# Steady nucleation rate of oxide precipitates, derived twice

Dear colleague,

For $N_s$ nucleation sites per volume in a crystal with dissolved oxygen concentration $C_O$ and oxygen diffusivity $D$, the steady rate per volume is

$$J = Z\,(4\pi r_c D C_O)\,N_s\,e^{-G_c/kT},\qquad Z=\sqrt{\frac{G_c}{3\pi kT\,n_c^2}} .$$

Here $r_c$, $n_c$ and $G_c$ are the radius, the number of oxygen atoms and the formation work of the critical precipitate. I derive this first from the steady flux up a ladder of sizes, and then by following precipitates in time across the top of the barrier.

## Common ground

**Formation work.** A precipitate is a sphere with $n$ oxygen atoms, volume $v$ per oxygen atom and interface energy $\sigma$ per area. Its radius is $r_n=(3nv/4\pi)^{1/3}$. I measure its work of formation from an empty site with the same $n$ atoms in solution:

$$G(n)=-n\,\Delta\mu+4\pi\sigma r_n^2,\qquad \Delta\mu=kT\ln\frac{C_O}{C_e}.$$

The solution is dilute and ideal, and $C_e$ is the solubility at a flat interface. Strain and point-defect terms are left out of $G$.

Since $dr_n/dn=v/(4\pi r_n^2)$,

$$G'(n)=-\Delta\mu+\frac{2\sigma v}{r_n},\qquad G''(n)=-\frac{\sigma v^2}{2\pi r_n^4}.$$

Setting $G'=0$ gives

$$r_c=\frac{2\sigma v}{\Delta\mu},\qquad n_c=\frac{4\pi r_c^3}{3v},\qquad G_c=\frac{4\pi\sigma r_c^2}{3}.$$

Let $\gamma=-G''(n_c)$. Substituting $n_c$ and $G_c$ yields

$$\gamma=\frac{2G_c}{3n_c^2}.$$

Near the top, $G\approx G_c-\tfrac12\gamma(n-n_c)^2$. The barrier therefore has a thermal width $\ell$, counted in atoms:

$$\ell=\sqrt{\frac{kT}{\gamma}},\qquad \frac{\ell}{n_c}=\sqrt{\frac{3kT}{2G_c}} .$$

**Attachment.** Around a sphere of radius $r$, with concentration $C_s$ at its surface and $C_O$ far away, the quasi-steady diffusion profile is $C(\rho)=C_O+(C_s-C_O)\,r/\rho$. The inward current is

$$4\pi\rho^2D\,\frac{dC}{d\rho}=4\pi rD\,(C_O-C_s).$$

It splits into arrivals from afar, $4\pi rDC_O$, and escapes to afar, $4\pi rDC_s$. The attachment rate is thus $\beta_n=4\pi r_nDC_O$, and I write $\beta_c$ for its value at $n_c$.

## Route 1: steady flux up the ladder

Let $f_n$ be the number of precipitates of size $n$ per volume. With escape rate $\alpha_{n+1}$ from size $n+1$, the net flux from $n$ to $n+1$ is

$$J_n=\beta_nf_n-\alpha_{n+1}f_{n+1}.$$

The reference population $f_n^e=N_se^{-G(n)/kT}$ has zero net flux on every rung, by detailed balance. Hence $\alpha_{n+1}=\beta_nf_n^e/f_{n+1}^e$, and

$$J_n=\beta_nf_n^e\left(\frac{f_n}{f_n^e}-\frac{f_{n+1}}{f_{n+1}^e}\right).$$

In the steady state $df_n/dt=J_{n-1}-J_n=0$, so all $J_n$ equal one value $J$. I hold the smallest size at its reference population, $f_1=f_1^e$, and remove precipitates at a size $M$ far above $n_c$, so $f_M=0$. Dividing by $\beta_nf_n^e$ and summing from $n=1$ to $M-1$, the right-hand side telescopes to 1:

$$J=N_s\left[\sum_{n=1}^{M-1}\frac{e^{G(n)/kT}}{\beta_n}\right]^{-1}.$$

The terms peak at $n_c$. For $1\ll\ell\ll n_c$ I replace $\beta_n$ by $\beta_c$, $G$ by its parabola, and the sum by an integral over the whole line:

$$\sum_{n=1}^{M-1}\frac{e^{G(n)/kT}}{\beta_n}\approx\frac{e^{G_c/kT}}{\beta_c}\int_{-\infty}^{\infty}e^{-x^2/2\ell^2}dx=\frac{\sqrt{2\pi}\,\ell}{\beta_c}\,e^{G_c/kT}.$$

Therefore

$$J=\frac{1}{\sqrt{2\pi}\,\ell}\,\beta_cN_se^{-G_c/kT}.$$

The prefactor is

$$\frac{1}{\sqrt{2\pi}\,\ell}=\sqrt{\frac{\gamma}{2\pi kT}}=\sqrt{\frac{G_c}{3\pi kTn_c^2}}=Z,$$

which is the stated result.

## Route 2: following precipitates across the top

This route does not assume a steady size distribution. It starts from the growth law, adds the randomness of single-atom events, and counts how many precipitates have passed $n_c$ by time $t$.

**Drift.** Local equilibrium at a curved interface gives the surface concentration

$$C_s=C_e\,e^{2\sigma v/(r_nkT)}=C_O\,e^{G'(n)/kT}.$$

The mean growth law is then

$$\frac{dn}{dt}=4\pi r_nDC_O\left(1-e^{G'(n)/kT}\right).$$

Put $x=n-n_c$. To first order $G'=-\gamma x$, so

$$\frac{dx}{dt}=\kappa x,\qquad \kappa=\frac{\beta_c\gamma}{kT}=\frac{\beta_c}{\ell^2}.$$

On average, precipitates above $n_c$ grow and those below it shrink.

**Spread.** At the top, arrivals and escapes both occur at rate $\beta_c$. Taken as independent unit steps, they add variance at the rate $2\beta_c$. The variance $s^2$ of $x$ for a precipitate that starts at $x_0$ thus obeys

$$\frac{ds^2}{dt}=2\kappa s^2+2\beta_c,\qquad s^2(t)=\ell^2\left(e^{2\kappa t}-1\right),$$

while its mean is $x_0e^{\kappa t}$. For $\ell\gg1$ I treat the distribution as Gaussian. If the precipitate starts a distance $y=-x_0>0$ below the top, its probability of being above $n_c$ at time $t$ is

$$P(y,t)=\frac12\,\mathrm{erfc}\!\left(\frac{y}{\sqrt2\,\ell q}\right),\qquad q=\sqrt{1-e^{-2\kappa t}}.$$

**Count.** At $t=0$ the sizes below $n_c$ carry the Boltzmann population and the sizes above are empty. On the parabola the starting population is $N_se^{-G_c/kT}e^{y^2/2\ell^2}$. The number per volume found above $n_c$ at time $t$ is

$$N_+(t)=N_se^{-G_c/kT}\int_0^\infty e^{y^2/2\ell^2}P(y,t)\,dy .$$

Time enters through $q$, and

$$\frac{\partial P}{\partial q}=\frac{y}{\sqrt{2\pi}\,\ell q^2}\,e^{-y^2/2\ell^2q^2}.$$

The remaining integral is elementary:

$$\int_0^\infty y\,\exp\!\left[-\frac{y^2}{2\ell^2}\left(\frac1{q^2}-1\right)\right]dy=\frac{\ell^2q^2}{1-q^2}.$$

With $dq/dt=\kappa e^{-2\kappa t}/q$ and $1-q^2=e^{-2\kappa t}$, the exponentials cancel:

$$\frac{dN_+}{dt}=N_se^{-G_c/kT}\,\frac{\kappa\ell}{\sqrt{2\pi}\,q}.$$

As $\kappa t$ grows, $q$ tends to 1 and the net flux through $n_c$ becomes constant. This plateau is the steady rate. Since $\kappa\ell=\beta_c/\ell$,

$$J=\frac{\beta_c}{\sqrt{2\pi}\,\ell}\,N_se^{-G_c/kT}=Z\,\beta_cN_se^{-G_c/kT},$$

in agreement with Route 1.

## Numbers for your low-oxygen crystal

Take $C_O$ = 5 × 10¹⁷ cm$^{-3}$ at 700 °C. The other inputs are assumed parameters of a model crystal:

| Assumed parameter | Value |
|---|---|
| Solubility $C_e$ | 2 × 10¹⁶ cm$^{-3}$ |
| Interface energy $\sigma$ | 0.4 J/m$^2$ |
| Volume per oxygen atom $v$ | 0.023 nm$^3$ |
| Diffusivity $D$ | 10⁻¹⁴ cm$^2$/s |
| Site density $N_s$ | 10¹⁷ cm$^{-3}$ |

The formulas above then give:

| Quantity | Model value |
|---|---|
| $r_c$ | 0.425 nm |
| $n_c$ | 14.0 |
| $G_c/kT$ | 22.6 |
| $\ell$ | 3.62 |
| $Z$ | 0.110 |
| $\beta_c$ | 0.00267 s$^{-1}$ |
| $J$ | 4640 cm$^{-3}$ s$^{-1}$ |

These rates belong to the model. To test the parabola at this finite barrier, I evaluated the ladder sum of Route 1 directly, with $M$ = 81 and the full $G(n)$ and $\beta_n$. It uses the scaled forms

$$G(n)=G_c\left[3\left(\frac{n}{n_c}\right)^{2/3}-\frac{2n}{n_c}\right],\qquad \beta_n=\beta_c\left(\frac{n}{n_c}\right)^{1/3}.$$

The ratio of the summed rate to the closed formula is 1.0013.

Compared with the Gaussian that replaces them in the closed formula, the full ladder terms $e^{G(n)/kT}/\beta_n$ are smaller far below $n_c$ and larger far above it. Both are drawn as continuous functions of $n$, in units of $e^{G_c/kT}/\beta_c$, for $C_O$ = 5 × 10¹⁷ cm$^{-3}$ at 700 °C and the assumed parameters of the table. Closer to the top the order is reversed on each side, and the deviations nearly cancel in the sum.

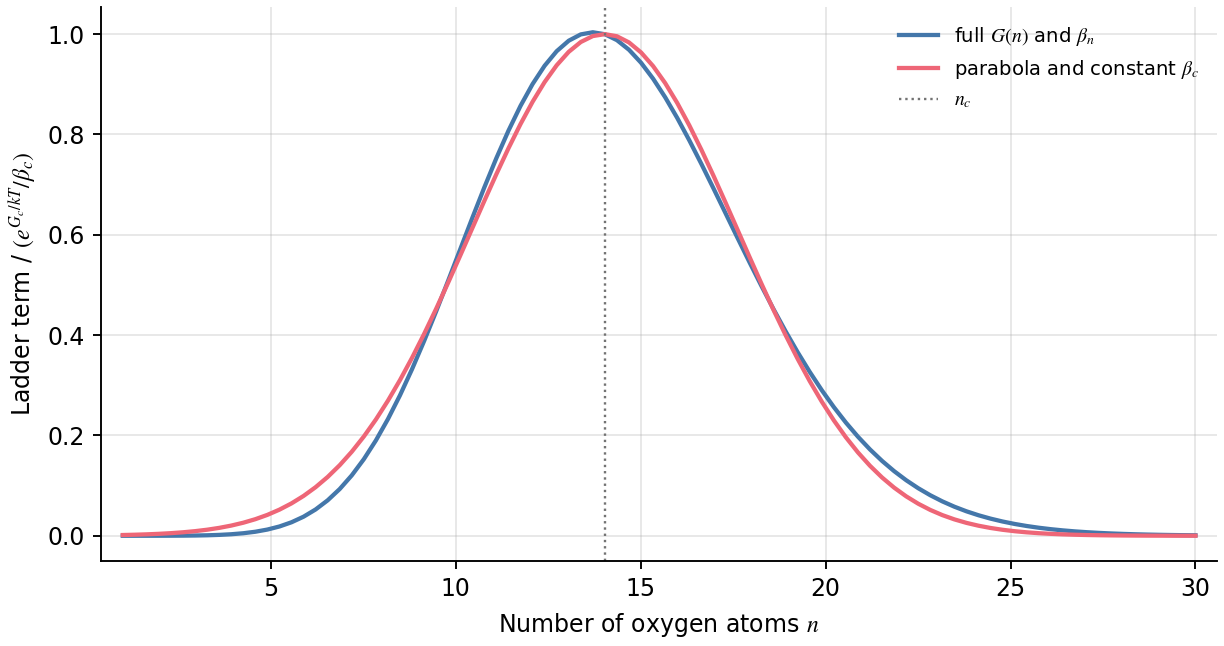

Two consequences bear on your anneals. First, the rate in Route 2 exceeds its plateau by the factor $1/q$, and $1/q-1$ approaches $\tfrac12e^{-2\kappa t}$ at late times. The time scale $1/\kappa$ is 4890 s in this model, for a start with the subcritical population already in place.

Second, consider a change of $C_O$ at fixed temperature, $N_s$, $D$, $\sigma$, $v$ and $C_e$. With $\Lambda=\ln(C_O/C_e)$, the formulas give $r_c\propto\Lambda^{-1}$, $Z\propto\Lambda^2$ and $G_c\propto\Lambda^{-2}$, so $J\propto C_O\Lambda e^{-G_c/kT}$. Because $G_c=n_c\Delta\mu/2$,

$$\frac{d\ln J}{d\ln C_O}=n_c+1+\frac1\Lambda .$$

This slope is 15.3 for the model crystal: a small fractional error in your oxygen concentration enters the predicted rate multiplied by that number.

## What each route assumes

**Both routes** assume:

- a spherical precipitate with size-independent $\sigma$ and $v$, and the $G(n)$ given above;
- a dilute, ideal oxygen solution with constant $C_O$ and $T$;
- growth and shrinkage by single oxygen atoms, limited by quasi-steady diffusion;
- mostly empty sites. In the model, the Boltzmann populations from $n=1$ up to $n_c$ add up to a fraction 2.3 × 10⁻⁴ of $N_s$;
- a barrier top that is wide in atoms and narrow compared with $n_c$, so $1\ll\ell\ll n_c$.

**Route 1** further assumes:

- detailed balance on each rung, which fixes the escape rates;
- a steady population, with the smallest size held at its Boltzmann value and large precipitates removed at $M$.

It needs neither a growth law nor Gaussian noise. Its sum holds for any $G(n)$ and $\beta_n$ on the ladder; the parabola enters when the sum is evaluated.

**Route 2** further assumes:

- local equilibrium at the interface, which fixes the drift;
- independent arrivals and escapes, with a Gaussian distribution of the accumulated steps;
- a Boltzmann population below $n_c$ at the start;
- a time window for the plateau. The starting distances that contribute at time $t$ extend to about $\ell\sqrt{e^{2\kappa t}-1}$, and they must lie on the parabola. At a distance $y$ below the top, the cubic term of $G/kT$ has the magnitude $2y^3/(9n_c\ell^2)$, which must be small against 1. This requires $e^{\kappa t}\gg1$ and $e^{3\kappa t}\ll n_c/\ell$.

In the model $(n_c/\ell)^{1/3}$ is 1.57, which leaves no room for $e^{\kappa t}$ to meet both conditions. Route 2 is therefore a leading-order derivation for large $G_c/kT$, and the direct ladder sum carries the numerical check at the barrier used here.